# Gauge covariance of minimal coupling and the gauge-invariant current

## Statement

A spinless, nonrelativistic particle of mass $m$ and charge $q$ moves in prescribed real potentials $\mathbf A(\mathbf r,t)$ and $\phi(\mathbf r,t)$ in a connected region. Units are SI, $e>0$ is the elementary charge, and $\mathbf p=-i\hbar\nabla$ is the canonical momentum. Minimal coupling means

$$i\hbar\,\partial_t\psi=H\psi,\qquad H=\frac{\boldsymbol\Pi^2}{2m}+q\phi,\qquad \boldsymbol\Pi=\mathbf p-q\mathbf A, \tag{1}$$

where $\boldsymbol\Pi$ is the kinetic momentum. For a real, single-valued function $\chi(\mathbf r,t)$, define

$$\mathbf A'=\mathbf A+\nabla\chi,\qquad \phi'=\phi-\partial_t\chi,\qquad \psi'=U\psi,\qquad U=\exp(iq\chi/\hbar). \tag{2}$$

The potentials are taken to be continuously differentiable, and $\chi$ and $\psi$ twice so. Mixed derivatives of $\chi$ then commute, and the fields $\mathbf B=\nabla\times\mathbf A$ and $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ are unchanged. A primed operator is built from the primed potentials.

**(a) Covariance.** The function $\psi$ solves (1) if and only if $\psi'$ solves $i\hbar\,\partial_t\psi'=H'\psi'$.

**(b) Density and current.** The density and the electric current density,

$$n=|\psi|^2,\qquad \mathbf j=\frac qm\,\mathrm{Re}\,[\psi^*\boldsymbol\Pi\psi], \tag{3}$$

are the same in both gauges. For a solution of (1) they obey $q\,\partial_tn+\nabla\cdot\mathbf j=0$.

**(c) Matrix elements.** For any two states for which the integrals exist,

$$\langle\psi_1'|\boldsymbol\Pi'|\psi_2'\rangle=\langle\psi_1|\boldsymbol\Pi|\psi_2\rangle,\qquad \langle\psi_1'|\mathbf p|\psi_2'\rangle=\langle\psi_1|\mathbf p|\psi_2\rangle+q\langle\psi_1|\nabla\chi|\psi_2\rangle. \tag{4}$$

The matrix elements of $\boldsymbol\Pi$ are thus invariant, and those of $\mathbf p$ depend on the gauge. The choice $\chi=\mathbf b\cdot\mathbf r$, with any constant vector $\mathbf b$, shifts $\langle\mathbf p\rangle$ in a normalised state by $q\mathbf b$.

For an electron, $q=-e$, these formulas read

$$H=\frac{(\mathbf p+e\mathbf A)^2}{2m}-e\phi,\qquad \psi'=\exp(-ie\chi/\hbar)\,\psi,\qquad \mathbf j=-\frac em\,\mathrm{Re}\,[\psi^*(\mathbf p+e\mathbf A)\psi].$$

For an electron pair, $e$ is replaced by $2e$ and $m$ is the mass of the pair.

## First derivation: operator identities

The method is to move the factor $U$ through each operator of (1).

**Covariance.** Since $\nabla U=(iq/\hbar)U\nabla\chi$, the product rule gives, for any differentiable $\psi$,

$$\mathbf p\,(U\psi)=U(\mathbf p+q\nabla\chi)\psi. \tag{5}$$

Subtracting $q\mathbf A'U\psi=qU(\mathbf A+\nabla\chi)\psi$ cancels the gradient of $\chi$. The result is an operator identity, which can be applied twice:

$$\boldsymbol\Pi'U=U\boldsymbol\Pi,\qquad \boldsymbol\Pi'^2U=\boldsymbol\Pi'\cdot U\boldsymbol\Pi=U\boldsymbol\Pi^2. \tag{6}$$

The time derivative behaves in the same way. From $i\hbar\,\partial_tU=-qU\,\partial_t\chi$,

$$(i\hbar\,\partial_t-q\phi')U\psi=U(i\hbar\,\partial_t-q\,\partial_t\chi-q\phi+q\,\partial_t\chi)\psi=U(i\hbar\,\partial_t-q\phi)\psi.$$

Together with (6), this gives

$$(i\hbar\,\partial_t-H')\psi'=U(i\hbar\,\partial_t-H)\psi. \tag{7}$$

Because $|U|=1$, the left side vanishes if and only if $(i\hbar\,\partial_t-H)\psi$ does. This proves (a).

**Density and current.** For two functions $f$ and $g$ and each Cartesian component $k$, the real potential $A_k$ drops out of the difference

$$f^*\Pi_kg-(\Pi_kf)^*g=-i\hbar\,\partial_k(f^*g).$$

Put $f=\psi$ and $g=\Pi_k\psi$, and sum over $k$:

$$\psi^*\boldsymbol\Pi^2\psi=|\boldsymbol\Pi\psi|^2-i\hbar\,\nabla\cdot(\psi^*\boldsymbol\Pi\psi).$$

Both $|\boldsymbol\Pi\psi|^2$ and $q\phi|\psi|^2$ are real, so a solution of (1) satisfies

$$\partial_tn=\frac2\hbar\,\mathrm{Im}\,[\psi^*H\psi]=-\frac1m\,\nabla\cdot\mathrm{Re}\,[\psi^*\boldsymbol\Pi\psi].$$

Multiplication by $q$ gives the continuity equation with the current (3). By (6) and $U^*U=1$, any two functions obey, point by point,

$$\psi_1'^*\psi_2'=\psi_1^*\psi_2,\qquad \psi_1'^*\boldsymbol\Pi'\psi_2'=\psi_1^*\boldsymbol\Pi\psi_2. \tag{8}$$

Setting $\psi_1=\psi_2=\psi$ gives $n'=n$ and $\mathbf j'=\mathbf j$, which completes (b).

The current is the sum of a paramagnetic and a diamagnetic part,

$$\mathbf j_p=\frac{q\hbar}{m}\,\mathrm{Im}\,[\psi^*\nabla\psi],\qquad \mathbf j_d=-\frac{q^2}{m}\,n\mathbf A. \tag{9}$$

By (5), $\mathbf j_p$ gains $q^2n\nabla\chi/m$ under the transformation. By (2), $\mathbf j_d$ loses the same amount.

**Matrix elements.** Integrating the second identity of (8) over space gives the first relation of (4). Writing (5) for $\psi_2$, multiplying by $\psi_1'^*=U^*\psi_1^*$ and integrating gives the second. This proves (c).

## Second derivation: the action in amplitude and phase

This method uses real fields and a variational principle. It obtains the factor $U$ as a result and uses none of (5) to (9).

**The action.** Take $S=\int\mathcal L\,d^3r\,dt$ with

$$\mathcal L=-\hbar\,\mathrm{Im}\,[\psi^*\partial_t\psi]-\frac{|(-i\hbar\nabla-q\mathbf A)\psi|^2}{2m}-q\phi|\psi|^2.$$

Near a point where $\psi\ne0$, write $\psi=a\exp(i\theta)$ with $a>0$ and $\theta$ real, and define

$$\mathbf w=\hbar\nabla\theta-q\mathbf A,\qquad u=\hbar\,\partial_t\theta+q\phi. \tag{10}$$

Then $\boldsymbol\Pi\psi=\exp(i\theta)(a\mathbf w-i\hbar\nabla a)$, and

$$\mathcal L=-a^2\left(u+\frac{\mathbf w^2}{2m}\right)-\frac{\hbar^2}{2m}(\nabla a)^2. \tag{11}$$

Let the variations vanish on the boundary of the neighbourhood. A variation of $\theta$ gives $\delta\mathcal L=-\hbar a^2(\partial_t\delta\theta+\mathbf w\cdot\nabla\delta\theta/m)$. After integration by parts, $\delta S=0$ requires

$$C\equiv\partial_t(a^2)+\nabla\cdot\frac{a^2\mathbf w}{m}=0. \tag{12}$$

A variation of $a$ gives $\delta\mathcal L=-2a(u+\mathbf w^2/2m)\,\delta a-\hbar^2\nabla a\cdot\nabla\delta a/m$, and in the same way

$$D\equiv\left(u+\frac{\mathbf w^2}{2m}\right)a-\frac{\hbar^2}{2m}\nabla^2a=0. \tag{13}$$

These two real equations are equivalent to (1). To see this, apply $\boldsymbol\Pi$ a second time:

$$\boldsymbol\Pi^2\psi=\exp(i\theta)\left[a\mathbf w^2-\hbar^2\nabla^2a-i\hbar\,(2\mathbf w\cdot\nabla a+a\nabla\cdot\mathbf w)\right].$$

Combining this with $(i\hbar\,\partial_t-q\phi)\psi=\exp(i\theta)(i\hbar\,\partial_ta-ua)$ gives

$$(i\hbar\,\partial_t-H)\psi=\exp(i\theta)\left(-D+\frac{i\hbar}{2a}\,C\right).$$

**Covariance.** In (11), (12) and (13), the phase and the potentials enter through $\mathbf w$ and $u$. Change the potentials as in (2), keep $a$, and try $\theta'=\theta+\lambda$ with an unknown function $\lambda(\mathbf r,t)$. From (10),

$$\mathbf w'=\mathbf w+\nabla(\hbar\lambda-q\chi),\qquad u'=u+\partial_t(\hbar\lambda-q\chi).$$

Both are unchanged if and only if $\hbar\lambda-q\chi$ is constant. Choosing this constant as zero gives $\lambda=q\chi/\hbar$, that is, $\psi'=U\psi$. With $a$, $\mathbf w$ and $u$ unchanged, so are $\mathcal L$, $C$ and $D$. Solutions therefore map to solutions wherever $\psi\neq0$.

In the interior of the set where $\psi=0$, the function $\psi'$ also vanishes and solves its equation trivially. Every remaining zero is a limit of points with $\psi\ne0$, so the equation holds there by continuity. Replacing $\chi$ by $-\chi$ gives the converse, and (a) follows.

**Density and current.** Define the charge density and current as the response of the action to the potentials at fixed $a$ and $\theta$. From (10) and (11),

$$-\frac{\delta S}{\delta\phi}=qa^2,\qquad \frac{\delta S}{\delta\mathbf A}=\frac qm\,a^2\mathbf w.$$

These equal $qn$ and the current $\mathbf j$ of (3), because

$$\psi^*\boldsymbol\Pi\psi=a^2\mathbf w-i\hbar\,a\nabla a. \tag{14}$$

They are built from $a$ and $\mathbf w$, so they are invariant, and at a zero of $\psi$ they vanish in both gauges. Equation (12), multiplied by $q$, is their continuity equation, and it extends to the zeros as before. This proves (b).

**Matrix elements.** The expression (14) is invariant. Its counterpart $\psi^*\mathbf p\psi=\hbar a^2\nabla\theta-i\hbar\,a\nabla a$ gains $qa^2\nabla\chi$. Both vanish at zeros of $\psi$, so integration gives (4) for $\psi_1=\psi_2$, whether or not the state solves (1).

For any linear operator $O$, the off-diagonal elements follow from the diagonal ones by the polarisation identity

$$\langle\psi_1|O|\psi_2\rangle=\frac14\sum_{k=0}^{3}i^{-k}\,\langle\psi_1+i^k\psi_2|O|\psi_1+i^k\psi_2\rangle.$$

The shift $\lambda$ is the same for all states, so the map $\psi\to\psi'$ is linear. Applying the diagonal result to each of the four terms proves (c).

## What each route assumes

Both routes take minimal coupling to prescribed classical potentials as a premise, together with the smoothness stated at the outset. Their further premises differ.

| Point | Operator route | Action route |
|---|---|---|
| Starting point | The Schrödinger equation (1) | Stationarity of $S$ under variations that vanish on the boundary |
| Phase factor | Proposed, then verified | Derived, up to a constant phase, from invariance of $a$, $\mathbf w$ and $u$ |
| Zeros of $\psi$ | Need no separate treatment | Excluded at first, then covered by continuity |
| Current | Read from the continuity equation, which leaves a divergence-free addition open | Defined as $\delta S/\delta\mathbf A$, which fixes it once $\mathcal L$ is given |
| Off-diagonal elements | Integrals of pointwise identities | Linearity and the polarisation identity |

In both routes $\chi$ enters through $\nabla\chi$, $\partial_t\chi$ and $U$. In a region with a hole, the results therefore extend to a multivalued $\chi$, provided that these three are single-valued.

## Consequence for a superconducting loop

Represent a superconducting Al loop by a model in which one wave function of charge $q=-2e$ obeys (1) along a circle of radius $R$, with $\phi=0$. The arc length $s$ has period $\ell=2\pi R$. The wave function is uniform over the cross-section $\sigma$ and is normalised so that $n$ is the pair density. The total enclosed flux $\Phi$ is prescribed, and its sign follows from increasing $s$ by the right-hand rule.

In the uniform gauge $A=\Phi/\ell$, the single-valued stationary states $\psi_\nu=\sqrt n\,\exp(2\pi i\nu s/\ell)$ have integer $\nu$. Their kinetic momentum is $(h/\ell)(\nu+\Phi/\Phi_0)$, where $\Phi_0=h/2e$ equals 2.068 × 10⁻¹⁵ Wb. By (3), the current $I=\sigma j$ is

$$I=-\frac{\Phi+\nu\Phi_0}{L_K},\qquad L_K=\frac{m\ell}{4e^2n\sigma}. \tag{15}$$

Assume a radius of 1 µm, a cross-section of 2500 nm², a pair density of 10²¹ cm⁻³ and a pair mass of 2 electron masses. The results belong to this model and are not properties of Al. The kinetic inductance $L_K$ is 4.46 × 10⁻¹¹ H.

Take $\nu=0$ and a flux ratio $\Phi/\Phi_0$ of 0.25. The gauge function $\chi=(\Phi/2\pi)\sin(2\pi s/\ell)$ gives $A'=(\Phi/\ell)[1+\cos(2\pi s/\ell)]$. The two parts (9) of the current change, while their sum stays fixed:

| Gauge and position | $\sigma j_p$ (µA) | $\sigma j_d$ (µA) | $I$ (µA) |
|---|---|---|---|
| Uniform, any $s$ | 0 | −11.6 | −11.6 |
| Transformed, $s=0$ | 11.6 | −23.2 | −11.6 |
| Transformed, $s=\ell/2$ | −11.6 | 0 | −11.6 |

Between the states $\nu=1$ and $\nu=0$, each normalised to unity, the element of $\Pi$ vanishes in both gauges. The element of $p$ vanishes in the uniform gauge, and by (4) it becomes

$$\langle\psi_1'|p|\psi_0'\rangle=-\frac{2e\Phi}{\ell^2}\int_0^\ell\exp(-2\pi is/\ell)\cos(2\pi s/\ell)\,ds=-\frac{e\Phi}{\ell},$$

which is −0.125 in units of $\hbar/R$.

How is the current divided between its two parts around the whole loop? The plot shows $\sigma j_p$, $\sigma j_d$ and their sum against $s/\ell$ in the transformed gauge, for $\nu=0$, $\Phi/\Phi_0$ = 0.25 and the loop parameters above. The two parts oscillate in opposite phase with an amplitude of 11.6 µA, while their sum stays at −11.6 µA, the value that the diamagnetic part alone carries in the uniform gauge.

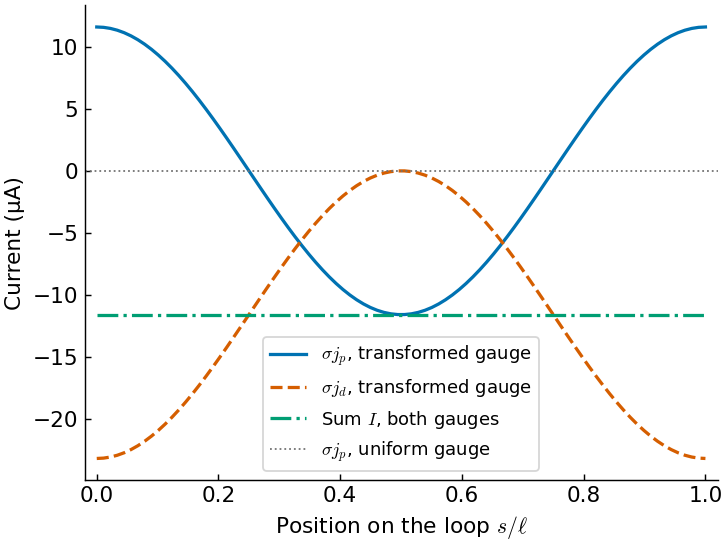

Removing $A$ from the whole loop would require $\chi=-\Phi s/\ell$ up to a constant. The factor $U=\exp[2\pi i(\Phi/\Phi_0)s/\ell]$ is then single-valued if and only if $\Phi/\Phi_0$ is an integer. For integer $k$, the admissible function $\chi=k\Phi_0s/\ell$ sends $\Phi$ to $\Phi+k\Phi_0$ and $\nu$ to $\nu-k$, leaving (15) unchanged. The set of allowed currents is therefore periodic in the flux, with period $h/2e$.